# Which corrections matter for electrons in indium oxide?

Take indium oxide in equilibrium with oxygen at 1200 K, in a model where triply charged indium interstitials are the only donors. If all charges are dilute and non-interacting, the electron density follows $n\propto p^{-3/16}$, with $p$ the oxygen pressure. Panel (b) estimates how far five neglected effects, each taken alone, move $n$ from this law. All raise $n$ except the dashed one. Panel (a) compares the screening length $\lambda$ at the ideal density with $r_T$, the distance at which two ions, weakened only by the static permittivity, repel by $kT$.

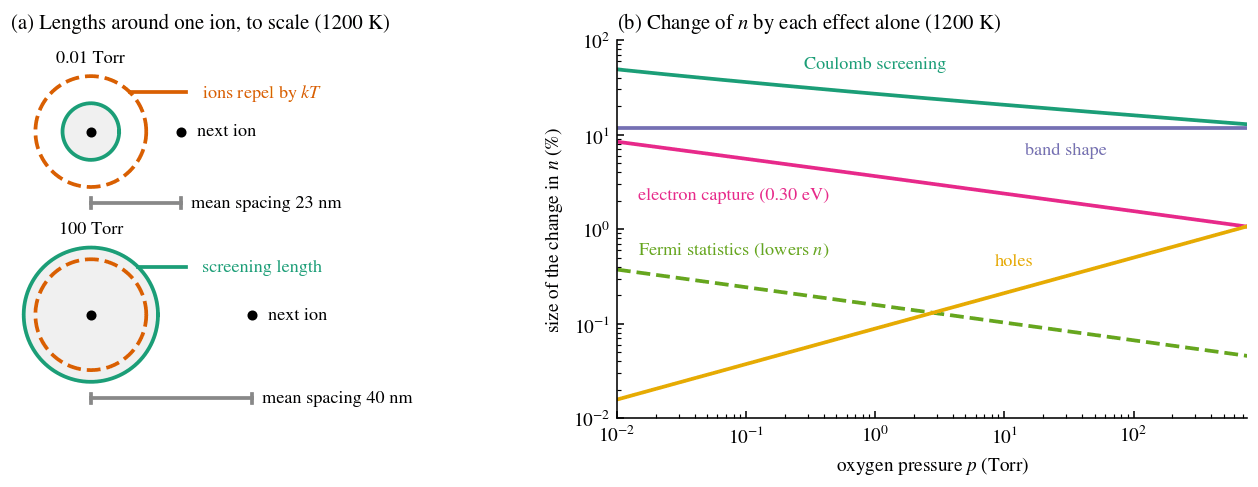

## Exercise

1. Over what pressures does each effect, taken alone, move $n$ by more than 2 %? How secure are these ranges?
2. You fit one exponent through the densities at 0.01 and 760 Torr. Which effects shift it noticeably from $-3/16$? Compare the largest shift with the distance to $-1/6$, the ideal exponent for doubly charged oxygen vacancies.
3. The screening cloud lowers an ion's energy by $9e^2/(2\varepsilon\lambda)$ (Gaussian units, permittivity $\varepsilon$). Above what pressure is this less than $\tfrac12kT$? What does the answer imply for part 2?

## Solution

**1. Density.** Follow the 2 % level across panel (b). The two uppermost lines stay above it at every pressure drawn. Electron capture exceeds it only below about 25 Torr. The two lowest lines never reach it.

For the dashed line this verdict has a wide margin. The capture and hole lines are less secure, because each depends exponentially on an assumed energy. With a level at 0.40 eV instead of 0.30 eV, the right end of the capture line would rise from 1.1 % to nearly 3 %, so capture would exceed 2 % throughout. At 0.10 eV its left end would fall to just over 1 %, and it would never reach 2 %. The holes depend on a hot band gap of 2.0 eV. Ten times more of them would lift their line by about one decade, and it would then pass 2 % where it now reads 0.2 %, just below 10 Torr.

**2. Exponent.** A fitted slope responds only to the *ratio* of the correction factors at the two ends. The pressure interval is $\ln(760/0.01)=11.24$.

Screening reads about 50 % at the left edge and 13 % at the right:

$$\Delta s=-\frac{\ln(1.50/1.13)}{11.24}\approx-0.025 .$$

Capture at 0.30 eV, from about 8.5 % to 1.1 %, gives

$$\Delta s=-\frac{\ln(1.085/1.011)}{11.24}\approx-0.006 .$$

The two lowest lines contribute $+0.001$ or less. The second line from the top contributes nothing: its factor is the same at both ends and cancels. At the right edge it nearly equals screening as a correction to $n$, yet it leaves the exponent untouched.

The two ideal defect laws differ by $3/16-1/6=0.021$. Screening therefore shifts the slope by about as much as a change of defect would, though in the steeper direction, away from $-1/6$.

**3. Reliability.** By definition $r_T=9e^2/(\varepsilon kT)$, so the energy shift in units of $kT$ is

$$\frac{r_T}{2\lambda}.$$

The condition is met when the solid circle in panel (a) lies outside the dashed one. The dashed circle has the same size in both drawings, since it depends on temperature but not on density. The solid one grows with pressure, and the order of the two reverses between the drawings.

To locate the reversal, use $\lambda\propto n^{-1/2}\propto p^{3/32}$. Measured against the grey bar, the radii at 100 Torr are about 17 nm (solid) and 14 nm (dashed), so they coincide at

$$p\approx100\left(\frac{14}{17}\right)^{32/3}\text{Torr}\approx13\ \text{Torr}.$$

The large power amplifies reading errors, so "of order 10 Torr" is the honest result. Even there, panel (b) puts the screening correction near 20 %.

At 0.01 Torr the dashed radius is about twice the solid one, and the shift is about $kT$. The estimate assumes a linear response of the surrounding charges, which requires energies small compared with $kT$. The screening curve is thus least reliable at its left end, where it is highest.

That end controls the fitted slope. If the true correction there were 40 % instead of 50 %, the shift would be

$$-\frac{\ln(1.40/1.13)}{11.24}\approx-0.019,$$

now smaller than 0.021. Whether screening or the choice of defect moves the exponent more cannot be settled with this estimate. A measured slope compared with the two ideal values is therefore weak evidence for either defect, even before one allows for the mixed donors of real crystals.